# Which subband comes second on Si(100), and when is the lowest one enough?

**Question**

> I am modelling an n-channel inversion layer on p-type Si(100) with $N_A$ = 10¹⁸ cm⁻³ at 300 K. The well is triangular, and there are two subband ladders because the valleys have different masses normal to the surface. Is the second subband the first excited level of the lower ladder, $E_1$, or the ground level of the other ladder, $E_0'$? And when may I put all the electrons in $E_0$, say for a sheet density $N_s$ = 3 × 10¹¹ cm⁻²? I would like a model small enough to solve by hand that shows both things.

**Answer**

The second subband is $E_0'$. At $T=0$ all electrons are in $E_0$ as long as $N_s$ is below the number of states between $E_0$ and $E_0'$. Your density meets that condition, but at 300 K thermal occupation still puts more than a tenth of the electrons in higher subbands. Two basis functions per ladder show all of this in closed form.

## Premises

- The conduction band consists of six equivalent ellipsoidal valleys on the cube axes, with assumed masses $m_l$ = 0.92 $m_e$ along the axis and $m_t$ = 0.19 $m_e$ across it.
- The interface at $z=0$ is an impenetrable wall. For $z>0$ the potential energy is $eFz$, with $e>0$ and $F>0$. Energies are counted from the band edge at $z=0$.
- The field $F$ comes from the depletion charge alone, which requires $N_s\ll N_{dep}$. It is held at its surface value throughout the well.
- Valleys do not couple, and each state has spin degeneracy 2.

On the (100) surface the valleys form two groups:

| ladder | valleys $g_v$ | mass along $z$ | in-plane mass $m_d$ |
|---|---|---|---|
| unprimed, $E_i$ | 2 | $m_l$ | $m_t$ |
| primed, $E_i'$ | 4 | $m_t$ | $\sqrt{m_l m_t}$ |

## Two functions per ladder

For a mass $m_z$ along $z$, define the length and energy

$$\ell=\left(\frac{\hbar^2}{2m_z eF}\right)^{1/3},\qquad \mathcal E(m_z)=eF\ell=\left(\frac{\hbar^2e^2F^2}{2m_z}\right)^{1/3}.$$

With $s=z/\ell$ the Hamiltonian becomes

$$H=\mathcal E(m_z)\left(-\frac{d^2}{ds^2}+s\right),\qquad \psi(0)=0 .$$

The mass now appears only in the prefactor. As a basis take the two orthonormal functions

$$u_0=\sqrt{\tfrac{b^3}{2}}\;s\,e^{-bs/2},\qquad u_1=\sqrt{\tfrac{b^3}{6}}\;s\,(3-bs)\,e^{-bs/2}.$$

Both vanish at the wall. Direct integration gives the matrix of $H/\mathcal E$:

$$\begin{pmatrix}\dfrac{b^2}{4}+\dfrac3b & \sqrt3\left(\dfrac{b^2}{6}-\dfrac1b\right)\\ \sqrt3\left(\dfrac{b^2}{6}-\dfrac1b\right) & \dfrac{7b^2}{12}+\dfrac5b\end{pmatrix}.$$

Fix $b$ by minimising the upper left element. Its derivative $b/2-3/b^2$ vanishes at $b^3=6$, and there the off-diagonal element vanishes too. The matrix is then diagonal, and $1/b=b^2/6$ gives the levels

$$\varepsilon_0=\tfrac34\,6^{2/3},\qquad \varepsilon_1=\tfrac{17}{12}\,6^{2/3},\qquad \frac{\varepsilon_1}{\varepsilon_0}=\frac{17}{9}.$$

Numerically, $\varepsilon_0$ = 2.48 and $\varepsilon_1$ = 4.68.

## Ladder ordering

The two ladders share the numbers $\varepsilon_i$ and differ in $\mathcal E\propto m_z^{-1/3}$. Hence

$$\frac{E_0'}{E_0}=\left(\frac{m_l}{m_t}\right)^{1/3},\qquad \frac{E_1}{E_0}=\frac{17}{9}.$$

The first ratio is 1.69 and the second is 1.89, so $E_0<E_0'<E_1$. Neither ratio contains $F$. Changing the doping therefore stretches the level scheme but does not reorder it.

**Comparison with the full triangular well.** Without a truncated basis, the solutions that decay at large $s$ are Airy functions $\mathrm{Ai}(s-\zeta)$. The wall requires $\mathrm{Ai}(-\zeta)=0$, so $\varepsilon_0$ and $\varepsilon_1$ are replaced by the first two roots, $\zeta_1$ = 2.34 and $\zeta_2$ = 4.09. The mass ratio enters as before, so $E_0'/E_0$ is unchanged. The other ratio becomes $E_1/E_0=\zeta_2/\zeta_1$ = 1.75. The order is the same, with a narrower margin.

In general, $E_0'$ lies below $E_1$ if and only if

$$\frac{m_l}{m_t}<\left(\frac{E_1}{E_0}\right)^3 .$$

The right-hand side is 6.74 in the small model and 5.34 in the full well. The assumed masses give 4.84, below both. For a mass ratio between the two limits, the small model would give the wrong order. The Airy roots are therefore what settles the order in the full well.

## Numbers for your doping

Take an assumed band bending $\psi_s$ = 1.0 V and the compiled static dielectric constant $\epsilon_s$ = 11.7 (Ioffe Institute, 300 K). With fully ionised acceptors and a sharp depletion edge, Poisson's equation gives

$$N_{dep}=\sqrt{\frac{2\epsilon_s\epsilon_0\psi_sN_A}{e}},\qquad F=\frac{eN_{dep}}{\epsilon_s\epsilon_0}.$$

These are $N_{dep}$ = 3.60 × 10¹² cm⁻² and $F$ = 5.56 × 10⁵ V/cm. Your $N_s$ is less than a tenth of $N_{dep}$. The energy units are $\mathcal E(m_l)$ = 50.4 meV and $\mathcal E(m_t)$ = 85.3 meV, which give these levels:

| level | two-function model (meV) | Airy roots (meV) |
|---|---|---|
| $E_0$ | 125 | 118 |
| $E_0'$ | 211 | 199 |
| $E_1$ | 236 | 206 |
| $E_1'$ | 399 | 349 |

Each model level lies above its Airy counterpart, as the Hylleraas–Undheim–MacDonald theorem requires for a truncated basis.

## Electric quantum limit at $T=0$

Counting spin-degenerate states in the plane gives each subband a constant density of states per area,

$$D=\frac{g_v m_d}{\pi\hbar^2}.$$

Write $D_0$ for an unprimed subband and $D_0'$ for a primed one. While only $E_0$ is occupied, $E_F=E_0+N_s/D_0$. The next subband stays empty as long as $E_F<E_{next}$, where $E_{next}=\min(E_0',E_1)$. This means

$$N_s<N_c=\frac{g_v m_d}{\pi\hbar^2}\,(E_{next}-E_0),\qquad g_v=2,\quad m_d=m_t .$$

Here $E_{next}=E_0'$, and the small model gives the gap in closed form:

$$E_0'-E_0=\tfrac34\,6^{2/3}\left[\left(\frac{m_l}{m_t}\right)^{1/3}-1\right]\left(\frac{\hbar^2e^2F^2}{2m_l}\right)^{1/3}.$$

For the full well, replace $\tfrac34\,6^{2/3}$ by $\zeta_1$.

The condition is also necessary. If $N_s$ exceeds $N_c$ while $E_F$ is still below $E_1$, the excess is shared by two subbands and

$$E_F-E_0'=\frac{N_s-N_c}{D_0+D_0'}>0 ,$$

so $E_0'$ holds electrons.

The gap is 86.4 meV in the small model and 81.5 meV in the full well. The corresponding $N_c$ is 1.37 × 10¹³ cm⁻² and 1.29 × 10¹³ cm⁻². Both exceed $N_{dep}$, so every density that satisfies the premise $N_s\ll N_{dep}$ also satisfies $N_s<N_c$. With your $N_s$ and these levels held fixed, the Fermi level at $T=0$ would be 1.89 meV above $E_0$.

## What temperature changes

Integrating the Fermi function over a constant density of states gives, for subband $j$ of either ladder,

$$N_j=D_j\,kT\,\ln\!\left(1+e^{(E_F-E_j)/kT}\right).$$

Let $r_j=D_j/D_0$. For a primed subband $r_j=2\sqrt{m_l/m_t}$ = 4.40; for an unprimed one $r_j=1$. With $t=e^{(E_F-E_0)/kT}$ and $q_j=e^{-(E_j-E_0)/kT}$,

$$\frac{N_j}{N_0}=r_j\,\frac{\ln(1+q_jt)}{\ln(1+t)} .$$

Two elementary inequalities bracket this ratio:

1. Since $0<q_j<1$, Bernoulli's inequality $(1+t)^{q_j}\le 1+q_jt$ gives $\ln(1+q_jt)\ge q_j\ln(1+t)$.
2. We have $\ln(1+q_jt)\le q_jt$. Also $\ln(1+t)\ge \ln 2\cdot\min(t,1)$, by concavity for $t\le1$ and by monotonicity for $t>1$.

Together they give

$$r_j\,e^{-(E_j-E_0)/kT}\;\le\;\frac{N_j}{N_0}\;\le\;\frac{r_j}{\ln2}\,e^{-[E_j-\max(E_F,E_0)]/kT}.$$

The right-hand side explains the usual condition $E_{next}-\max(E_F,E_0)\gg kT$. The exponential must be small enough to outweigh the density-of-states ratio $r_j$ as well. The left-hand side does not contain $E_F$, so lowering the density cannot take the ratio below it.

**At 300 K.** Here $kT$ = 25.9 meV, and the model gap $E_0'-E_0$ is 3.34 $kT$. The bounds on $N_0'/N_0$ for $E_F\le E_0$ are 0.156 and 0.225. Solving $\sum_jN_j=N_s$ over the four model levels puts $E_F$ at 71.0 meV below $E_0$. The ratio is then $N_0'/N_0$ = 0.161, and the lowest subband holds a fraction 0.851 of the electrons.

Summing the lower bound over all higher levels caps that fraction:

$$\frac{N_0}{N_s}\le\frac{1}{1+\sum_{j\ne0}r_j\,e^{-(E_j-E_0)/kT}} .$$

The cap is 0.855 for the four model levels and 0.819 for the same four levels at their Airy energies. The remaining levels of the full well add positive terms to the sum, so the second number is still an upper limit there. At this field and temperature, more than a tenth of the electrons are outside $E_0$ at any density.

Most of the electrons that leave $E_0$ on warming go to $E_0'$, and far fewer reach $E_1$. The curves show the fraction of the electrons in each of these three subbands against temperature, with $N_s$ = 3 × 10¹¹ cm⁻² and the levels of the two-function model held fixed.

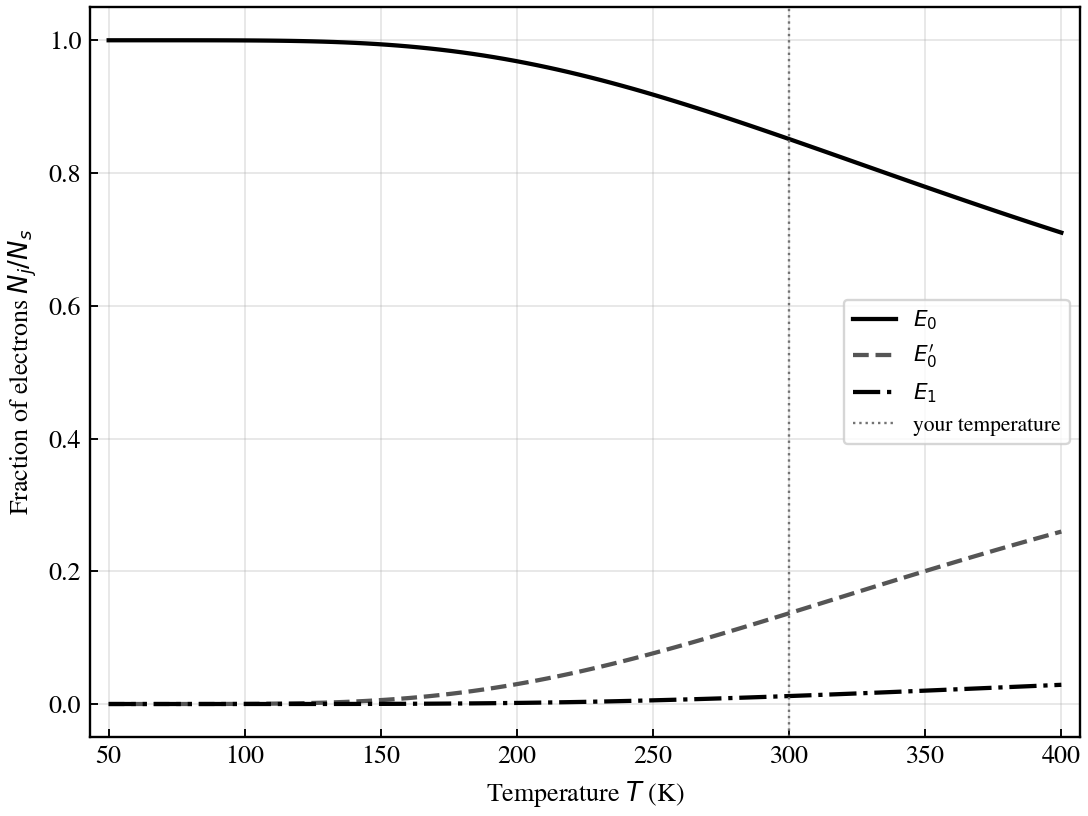

The lower bound also shows how far you would have to cool. With the model levels held fixed, $N_0'/N_0<\eta$ with $\eta$ = 0.01 requires

$$T<\frac{E_0'-E_0}{k\,\ln(r/\eta)},\qquad r=2\sqrt{m_l/m_t},$$

which is 165 K.

## So, for your calculation

Use $E_0'$ as the second subband. Your density passes the $T=0$ test $N_s<N_c$, but at 300 K you should keep at least $E_0$ and $E_0'$. Dropping $E_0'$ would omit a population equal to 0.161 of that in $E_0$ in the small model.